## Oxygen pressure inside a solid electrolyte

**Conventions.** A flat oxide electrolyte conducts oxygen ions and electrons. It lies between a fuel electrode (superscript f) and an oxygen electrode (superscript o), with $\mu^o>\mu^f$, where $\mu$ is the molar chemical potential of $\mathrm{O_2}$. Electric current densities $j_i$ (ions) and $j_e$ (electrons) count as positive from f to o. The cell is isothermal and in steady state, no oxygen is released or stored inside, and each carrier is driven by the gradient of its own electrochemical potential alone. All resistances are constant, positive and area-specific. For each carrier three of them lie in series: the fuel interface $r^f$, the bulk $r^b$ and the oxygen interface $r^o$, with sum $R$. Subscripts i and e name the carrier, and $\rho=r/R$ is the share of an interface in its carrier's total.

### Problem 1. Two potentials and one chemical potential

Define $\varphi=-\tilde\mu_e/F$ and $\varepsilon=-\tilde\mu_{\mathrm{O^{2-}}}/(2F)$, where $\tilde\mu$ is a molar electrochemical potential. Express $\mu$ through them, and find both currents for an applied voltage $E_A=\varphi^o-\varphi^f$.

**Solution.** Local equilibrium of $\tfrac12\mathrm{O_2}+2e^-\rightleftharpoons\mathrm{O^{2-}}$ requires $\tfrac12\mu+2\tilde\mu_e=\tilde\mu_{\mathrm{O^{2-}}}$, hence

$$\mu=4F(\varphi-\varepsilon).$$

The molar ion flux is $-(\sigma_i/4F^2)\,d\tilde\mu_{\mathrm{O^{2-}}}/dx$. Multiplication by the molar charge $-2F$ gives $j_i=-\sigma_i\,d\varepsilon/dx$. In the same way $j_e=-\sigma_e\,d\varphi/dx$. Each carrier therefore obeys Ohm's law in its own potential.

Let the outer ends of the two resistance chains be in equilibrium with the electrode gases, and define the Nernst voltage $E_N=(\mu^o-\mu^f)/4F$. Then $\varepsilon^o-\varepsilon^f=E_A-E_N$. In steady state, without internal sources, each current is the same at every depth:

$$j_i=\frac{E_N-E_A}{R_i},\qquad j_e=-\frac{E_A}{R_e}.$$

### Problem 2. The values just inside the electrodes

Find $\mu$ in the electrolyte directly behind each interface resistance.

**Solution.** Across any segment with resistances $r_i$ and $r_e$, traversed from f to o, $\varepsilon$ changes by $-j_ir_i$ and $\varphi$ by $-j_er_e$. Therefore

$$\Delta\mu=4F\,(j_ir_i-j_er_e).$$

One step forward from the fuel electrode gives

$$\mu^f_{\rm in}-\mu^f=4F\left[(E_N-E_A)\rho_i^f+E_A\rho_e^f\right].$$

One step back from the oxygen electrode gives

$$\mu^o_{\rm in}-\mu^o=4F\left[(E_A-E_N)\rho_i^o-E_A\rho_e^o\right].$$

### Problem 3. When can the interior leave the electrode bounds?

Relate the answer to the directions of the two currents.

**Solution.** For $0<E_A<E_N$ the currents are antiparallel: $j_i>0$ and $j_e<0$. Both terms of $\Delta\mu$ are then positive in every segment, including any thin slice of the bulk. So $\mu$ rises steadily from $\mu^f$ to $\mu^o$ and stays between them.

The currents are parallel in two cases, and the two terms then compete.

*Electrolysis, $E_A>E_N$.* Behind the oxygen interface $\mu$ exceeds $\mu^o$ if $(E_A-E_N)\rho_i^o>E_A\rho_e^o$. This requires $\rho_i^o>\rho_e^o$ and

$$E_A>\frac{\rho_i^o}{\rho_i^o-\rho_e^o}\,E_N.$$

*Negative voltage, $E_A=-U$ with $U>0$.* Oxygen ions still move towards the fuel electrode. Subtracting $\mu^o-\mu^f=4FE_N$ from the fuel-side result gives

$$\mu^f_{\rm in}-\mu^o=4F\left[U(\rho_i^f-\rho_e^f)-E_N(1-\rho_i^f)\right].$$

The interior behind the *fuel* interface thus exceeds the oxygen electrode's value if $\rho_i^f>\rho_e^f$ and

$$U>U^*=\frac{1-\rho_i^f}{\rho_i^f-\rho_e^f}\,E_N.$$

Parallel currents are therefore necessary for an overshoot, but not sufficient.

### Problem 4. The counterpart for a metal-ion electrolyte

Let the mobile ion be $\mathrm{M^+}$, electrode f the pure metal M, and electrode o a host with a lower chemical potential $\mu_M$. When does charging favour metal inside the electrolyte?

**Solution.** Now set $\varepsilon=\tilde\mu_{\mathrm{M^+}}/F$. Equilibrium of $\mathrm{M}\rightleftharpoons\mathrm{M^+}+e^-$ gives $\mu_M=F(\varepsilon-\varphi)$. With $E_N=(\mu_M^f-\mu_M^o)/F$, again $\varepsilon^o-\varepsilon^f=E_A-E_N$, so the currents of Problem 1 hold unchanged. Behind the metal electrode

$$\mu^f_{M,\rm in}-\mu^f_M=F\left[(E_A-E_N)\rho_i^f-E_A\rho_e^f\right].$$

Charging means $E_A>E_N$. If the bracket is positive, $\mu_M$ exceeds the value of the pure metal, and precipitation of M lowers the Gibbs energy, with surface and strain energy left out of the balance. Excess oxygen pressure and internal metal thus follow from the same competition of resistance shares.

### Problem 5. A weak cell in a series stack

A stack has $n$ oxide cells in series, all with the same $E_N$ and $R_e$. In $n-1$ of them $R_i=R_h$, and in one weak cell $R_i=R_w>R_h$. The load resistance times the cell area is $L$. Find the current density $j$ and the condition for a negative voltage on the weak cell.

**Solution.** Adding the two currents of Problem 1 and solving for the voltage gives, for a cell $k$,

$$E_{A,k}=V_k-jZ_k,\qquad V_k=\frac{R_eE_N}{R_k+R_e},\qquad Z_k=\frac{R_kR_e}{R_k+R_e}.$$

The cell voltages add up to $jL$, so

$$j=\frac{(n-1)V_h+V_w}{L+(n-1)Z_h+Z_w}.$$

Since $E_{A,w}=R_e(E_N-jR_w)/(R_w+R_e)$, the weak cell is driven negative when $jR_w>E_N$.

### Problem 6. Pressure in the weak cell

A model stack of 20 cells works at 1073 K with oxygen pressures of 0.21 bar at the oxygen electrodes and 10⁻²⁰ bar at the fuel electrodes, and with $L=$ 14 Ω cm². The resistances below are assumed. The weak cell differs from the others in the ionic resistance of its fuel interface. Find the oxygen pressure behind that interface, treating oxygen as an ideal gas.

| Segment | Ionic, healthy (Ω cm²) | Ionic, weak (Ω cm²) | Electronic, all cells (Ω cm²) |
|---|---|---|---|
| Fuel interface | 0.1 | 1.2 | 10 |
| Bulk | 0.1 | 0.1 | 180 |
| Oxygen interface | 0.1 | 0.1 | 10 |

**Solution.** For an ideal gas $\mu^o-\mu^f=RT\ln(p^o/p^f)$, where $R$ without a subscript is the gas constant. Hence

$$E_N=\frac{RT}{4F}\ln\frac{p^o}{p^f},$$

which is 1.03 V. Problem 5 gives $j=$ 0.974 A/cm². The product $jR_w=$ 1.36 V exceeds $E_N$, so the weak cell is driven negative, to $E_A=$ −0.333 V. Each healthy cell has 0.735 V, between zero and $E_N$. Its currents are antiparallel, and its interior stays within the electrode bounds.

In the weak cell the shares of the fuel interface are $\rho_i^f=$ 0.857 and $\rho_e^f=$ 0.0500. The threshold of Problem 3 is $U^*=$ 0.182 V, and $U=$ 0.333 V lies above it. The pressure of oxygen in equilibrium with the electrolyte behind the fuel interface is

$$p_{\rm in}=p^o\exp\left\{\frac{4F}{RT}\left[U(\rho_i^f-\rho_e^f)-E_N(1-\rho_i^f)\right]\right\},$$

which is 40.5 bar. A closed pore at this plane, filled with oxygen in equilibrium with its surroundings, would hold this pressure, although neither electrode gas contains oxygen at more than 0.21 bar.

Behind the oxygen interface, Problem 2 gives an equilibrium pressure of 0.00643 bar, below that of the electrode gas. For uniform bulk conductivities $\mu$ is linear between the two inner planes, so the highest pressure in the bulk lies at the fuel side.

In the weak cell the equilibrium oxygen pressure falls from the fuel side to the oxygen side and exceeds that of the oxygen electrode over the first 0.60 of the bulk thickness, whereas in a healthy cell it rises and stays between the two electrode pressures. The plot shows both profiles between the inner planes for uniform bulk conductivities, at 1073 K and $L=$ 14 Ω cm², with the resistances of the table.

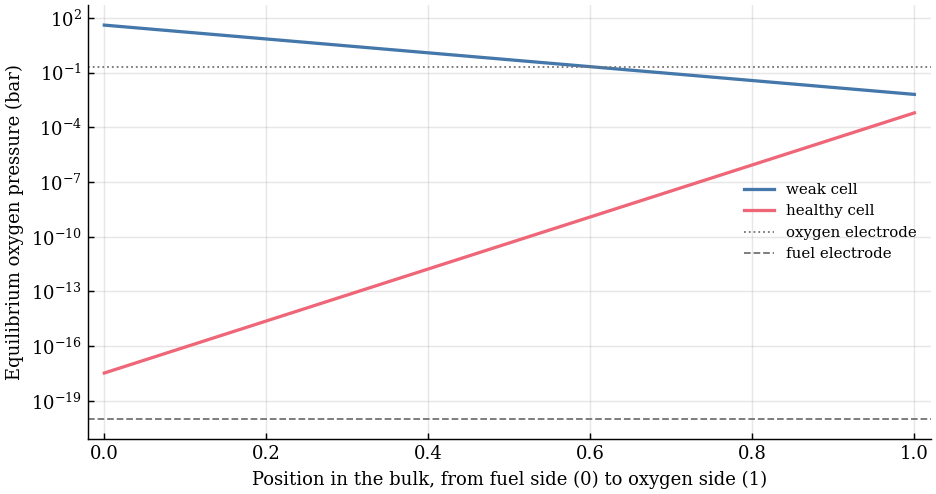

At fixed gases and resistances, driving the weak cell a further 0.05 V negative multiplies $p_{\rm in}$ by $\exp[4F(\rho_i^f-\rho_e^f)\,\Delta U/RT]$, a factor of 5.73. The internal pressure of the model cell thus grows exponentially with the reverse voltage that the rest of the stack imposes.